\section*{Doping dependence of the Frenkel product: problems and solutions}

\textbf{Conventions.} $I$ denotes a self-interstitial and $V$ a vacancy. The charge number $q$ counts positive elementary charges, so $q=-2$ for $V^{2-}$. $C_{Xq}$ is the concentration of defect $X$ in charge state $q$, and $C_X=\sum_q C_{Xq}$ is its total. The Fermi level $E_F$ is measured from its position in intrinsic material at the same temperature, and $\nu=n/n_i$.

\textbf{Premises.} The defects are isolated and dilute. Electrons and holes obey Boltzmann statistics, so that $n=n_i e^{E_F/kT}$ and $p=n_i e^{-E_F/kT}$. The intrinsic concentration $n_i$ and the defect formation free energies, taken at $E_F=0$, do not depend on doping. Charge states equilibrate with the carriers. Pairs of a dopant and a defect are not counted in $C_I$ or $C_V$.

\subsection*{Problem 1: The neutral product (5 marks)}

Neutral interstitials and vacancies recombine and are created in pairs, $I^0+V^0\rightleftharpoons\text{perfect lattice}$. Find the condition that local equilibrium of this reaction places on $C_{I0}$ and $C_{V0}$.

\textbf{Solution.} Let $N_X$ be the density of sites for defect $X$, and $G_{X0}$ its formation free energy without the configurational entropy. Internal degeneracy is included in $G_{X0}$. Both formation energies refer to the same reservoir of host atoms, whose chemical potential cancels in $G_{I0}+G_{V0}$. The free energy per volume of the dilute neutral defects is
\begin{equation}
f=\sum_{X=I,V}\left[G_{X0}C_{X0}+kT\,C_{X0}\left(\ln\frac{C_{X0}}{N_X}-1\right)\right].
\label{eq:free}
\end{equation}
Creating $\xi$ pairs per volume raises both concentrations by $\xi$. Differentiation of \eqref{eq:free} along this path gives
\begin{equation}
\frac{df}{d\xi}=G_{I0}+G_{V0}+kT\ln\frac{C_{I0}C_{V0}}{N_IN_V},
\qquad
\frac{d^2f}{d\xi^2}=\frac{kT}{C_{I0}}+\frac{kT}{C_{V0}}>0 .
\end{equation}
The stationary point is therefore a minimum, and it lies at
\begin{equation}
C_{I0}C_{V0}=K_0(T)=N_IN_V\exp\left(-\frac{G_{I0}+G_{V0}}{kT}\right).
\label{eq:neutral}
\end{equation}
The reaction exchanges no electron with the bands, so $E_F$ does not appear. Under the stated premises $K_0$ is independent of doping.

Equation \eqref{eq:neutral} is one condition on two concentrations. It fixes their product and leaves their ratio free.

\subsection*{Problem 2: Charge states of one defect (5 marks)}

Express $C_{Xq}$ through $C_{X0}$ and $\nu$.

\textbf{Solution.} Let $g_q=G_{Xq}-G_{X0}$ be the free energy needed to turn $X^0$ into $X^q$ when the released electrons enter a reservoir at $E_F=0$. At a general Fermi level the cost is $g_q+qE_F$. Consider the defects that are in one of these two states, and let a fraction $y$ of them have charge $q$. Their free energy per defect, apart from a constant, is
\begin{equation}
\phi(y)=(g_q+qE_F)\,y+kT\left[y\ln y+(1-y)\ln(1-y)\right].
\end{equation}
Setting the derivative to zero gives
\begin{equation}
g_q+qE_F+kT\ln\frac{y}{1-y}=0 .
\end{equation}
Since $y/(1-y)=C_{Xq}/C_{X0}$ and $e^{E_F/kT}=\nu$,
\begin{equation}
C_{Xq}=C_{X0}\,k_{Xq}\,\nu^{-q},\qquad k_{Xq}=e^{-g_q/kT},\qquad k_{X0}=1 .
\label{eq:charge}
\end{equation}
The same argument holds for each charged state paired with the neutral one. A rise of $\nu$ favours negative states and disfavours positive ones, relative to the neutral state.

\subsection*{Problem 3: The total product (6 marks)}

(a) Find the equilibrium product $C_{Ii}C_{Vj}$ for charge numbers $i$ and $j$. (b) Derive the dependence of $C_IC_V$ on $\nu$.

\textbf{Solution.} (a) Equations \eqref{eq:neutral} and \eqref{eq:charge} give
\begin{equation}
C_{Ii}C_{Vj}=K_0\,k_{Ii}\,k_{Vj}\,\nu^{-(i+j)} .
\label{eq:pair}
\end{equation}
A pair with $i+j=0$ has a product independent of doping. This covers the neutral pair and also $I^+$ with $V^-$.

(b) Define the charge-state sum and its normalised form,
\begin{equation}
S_X(\nu)=\sum_q k_{Xq}\,\nu^{-q},\qquad F_X(\nu)=\frac{S_X(\nu)}{S_X(1)},\qquad F_X(1)=1 .
\label{eq:F}
\end{equation}
Then $C_X=C_{X0}S_X(\nu)$, and summation of \eqref{eq:pair} over $i$ and $j$ gives $C_IC_V=K_0S_I(\nu)S_V(\nu)$. In intrinsic material the product is $P_i=K_0S_I(1)S_V(1)$. Division yields
\begin{equation}
\boxed{\,C_IC_V=P_i\,F_I(n/n_i)\,F_V(n/n_i)\,},\qquad C_{I0}C_{V0}=K_0 .
\label{eq:result}
\end{equation}
The derivation uses pair recombination and the equilibration of charge states. It does not require either defect to be in equilibrium with a surface or another sink.

\subsection*{Problem 4: Slope and minimum (7 marks)}

(a) Relate the logarithmic slope of the total product to the mean defect charges. (b) Let the interstitial have the states $0,+$ and the vacancy the states $0,-,2-$. Show that the product has one minimum as a function of $\nu$.

\textbf{Solution.} (a) The mean charge number of defect $X$ is $\bar q_X=\sum_q q\,k_{Xq}\nu^{-q}/S_X$. Differentiating $S_X$ term by term gives $\nu\,dS_X/d\nu=-\bar q_XS_X$. Hence
\begin{equation}
\frac{d\ln(C_IC_V)}{d\ln\nu}=-(\bar q_I+\bar q_V).
\label{eq:slope}
\end{equation}

(b) Write $a=k_{I+}$, $b=k_{V-}$ and $s=k_{V2-}$. Then
\begin{equation}
S_IS_V=\left(1+\frac a\nu\right)(1+b\nu+s\nu^2)
=\frac a\nu+(1+ab)+(b+as)\nu+s\nu^2 .
\label{eq:poly}
\end{equation}
The second derivative, $2a/\nu^3+2s$, is positive for every $\nu>0$. The function diverges as $\nu\to0$ and as $\nu\to\infty$, so it has one minimum, located by
\begin{equation}
2s\nu^3+(b+as)\nu^2=a .
\label{eq:min}
\end{equation}
By \eqref{eq:slope}, the mean charges of the two defects cancel there.

\subsection*{Problem 5: Arsenic-doped germanium at 950 K (8 marks)}

Treat arsenic-doped germanium through a model with the states of Problem 4(b). The assumed intrinsic concentration is $n_i=4 \times 10^{18}\,\mathrm{cm^{-3}}$. The assumed effective levels, measured from the intrinsic Fermi level, are
\begin{equation}
\varepsilon_I=+0.10\,\mathrm{eV},\qquad
\varepsilon_{V1}=-0.12\,\mathrm{eV},\qquad
\varepsilon_{V2}=-0.04\,\mathrm{eV}.
\end{equation}
They are the values of $E_F$ at which $C_{I+}=C_{I0}$, $C_{V-}=C_{V0}$ and $C_{V2-}=C_{V-}$, respectively. Every arsenic atom is taken as a singly ionised donor. Calculate $F_I$, $F_V$ and their product for the three arsenic concentrations in the table below.

\textbf{Solution.} Inserting the level definitions into \eqref{eq:charge} gives
\begin{equation}
a=e^{\varepsilon_I/kT},\qquad b=e^{-\varepsilon_{V1}/kT},\qquad s=e^{-(\varepsilon_{V1}+\varepsilon_{V2})/kT}.
\end{equation}
With $kT=81.9\,\mathrm{meV}$ these are $a=3.39$, $b=4.33$ and $s=7.06$. The normalised sums become
\begin{equation}
F_I=\frac{1+a/\nu}{1+a},\qquad F_V=\frac{1+b\nu+s\nu^2}{1+b+s}.
\end{equation}
The defect charge is left out of the neutrality condition, a step checked in Problem 6. Then $n-p=N_{\mathrm{As}}$, and with $np=n_i^2$,
\begin{equation}
\nu-\frac1\nu=\frac{N_{\mathrm{As}}}{n_i},\qquad
\nu=\frac{N_{\mathrm{As}}}{2n_i}+\sqrt{1+\left(\frac{N_{\mathrm{As}}}{2n_i}\right)^2}.
\end{equation}
The positive root is required because $n>0$. The results are:

\begin{center}
\begin{tabular}{ccccc}
\hline
$N_{\mathrm{As}}$ ($\mathrm{cm^{-3}}$) & $\nu$ & $F_I$ & $F_V$ & $F_IF_V$\\
\hline
$10^{18}$ & $1.13$ & $0.909$ & $1.21$ & $1.10$\\
$3 \times 10^{18}$ & $1.44$ & $0.763$ & $1.77$ & $1.35$\\
$10^{19}$ & $2.85$ & $0.499$ & $5.71$ & $2.85$\\
\hline
\end{tabular}
\end{center}

The interstitial factor falls with doping because $I^+$ loses weight relative to $I^0$. The vacancy factor rises because $V^-$ and $V^{2-}$ gain weight relative to $V^0$.

Equation \eqref{eq:min} places the minimum of the product at $\nu=0.321$, where $F_IF_V=0.663$. This point has $n<n_i$ and lies on the p-type side. The product therefore increases with arsenic concentration throughout the n-type range of the model.

The factors relative to the intrinsic value, $F_I$, $F_V$ and their product $F_IF_V$, are plotted against $\nu$ on logarithmic axes, with the temperature fixed at 950 K and the assumed effective levels unchanged. Below the minimum at $\nu=0.321$ the fall of $F_I$ outweighs the rise of $F_V$, and above it the rise of $F_V$ prevails. All three curves pass through 1 in intrinsic material, where the product is already increasing.

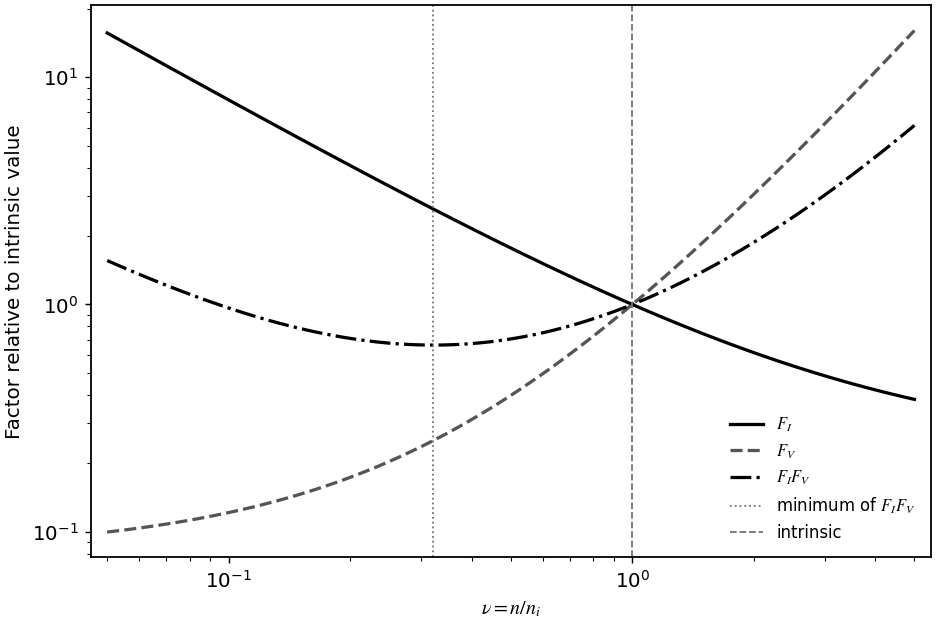

\subsection*{Problem 6: Recombination after implantation (9 marks)}

A small region of the model crystal contains more interstitials than vacancies, with $C_I-C_V=\Delta=5 \times 10^{12}\,\mathrm{cm^{-3}}$. During the anneal the defects recombine until local equilibrium is reached, while no defect leaves the region or reaches a sink. The assumed intrinsic product is $P_i=10^{25}\,\mathrm{cm^{-6}}$. Compare the final state in intrinsic material with that at $N_{\mathrm{As}}=10^{19}\,\mathrm{cm^{-3}}$.

\textbf{Solution.} Recombination and pair creation change $C_I$ and $C_V$ by equal amounts, and a change of charge state alters neither total. Thus $\Delta$ is conserved. With $P=P_iF_IF_V$ from \eqref{eq:result}, the vacancy concentration satisfies $C_V(C_V+\Delta)=P$. The positive root gives
\begin{equation}
C_V=\frac{-\Delta+\sqrt{\Delta^2+4P}}2,\qquad
C_I=\frac{\Delta+\sqrt{\Delta^2+4P}}2 .
\end{equation}
The neutral concentrations follow from $C_{X0}=C_X/S_X(\nu)$:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Intrinsic & Arsenic-doped\\
\hline
$C_I$ ($\mathrm{cm^{-3}}$) & $6.53 \times 10^{12}$ & $8.39 \times 10^{12}$\\
$C_V$ ($\mathrm{cm^{-3}}$) & $1.53 \times 10^{12}$ & $3.39 \times 10^{12}$\\
$C_IC_V$ ($\mathrm{cm^{-6}}$) & $10^{25}$ & $2.85 \times 10^{25}$\\
$C_{I0}$ ($\mathrm{cm^{-3}}$) & $1.49 \times 10^{12}$ & $3.83 \times 10^{12}$\\
$C_{V0}$ ($\mathrm{cm^{-3}}$) & $1.24 \times 10^{11}$ & $4.80 \times 10^{10}$\\
$C_{I0}C_{V0}$ ($\mathrm{cm^{-6}}$) & $1.84 \times 10^{23}$ & $1.84 \times 10^{23}$\\
\hline
\end{tabular}
\end{center}

Doping raises the total product by the factor $F_IF_V=2.85$. Both total concentrations rise, since their difference is fixed. The neutral interstitial concentration rises and the neutral vacancy concentration falls, in such a way that their product stays at $K_0$.

\textbf{Check of neutrality.} In this model an interstitial carries at most one elementary charge and a vacancy at most two. The magnitude of the defect charge density, in elementary charges, is therefore bounded by $C_I+2C_V$. In the doped region this bound is $1.52 \times 10^{-6}$ times $N_{\mathrm{As}}$. Restoring the defect charge would change the source term $N_{\mathrm{As}}$ in the neutrality condition by no more than this fraction.

\textbf{Final answer.} For the model of arsenic-doped germanium at 950 K and $N_{\mathrm{As}}=10^{19}\,\mathrm{cm^{-3}}$,
\begin{equation}
\frac{C_{I0}C_{V0}}{(C_{I0}C_{V0})_{\nu=1}}=1,\qquad
\frac{C_IC_V}{(C_IC_V)_{\nu=1}}=F_IF_V=2.85.
\end{equation}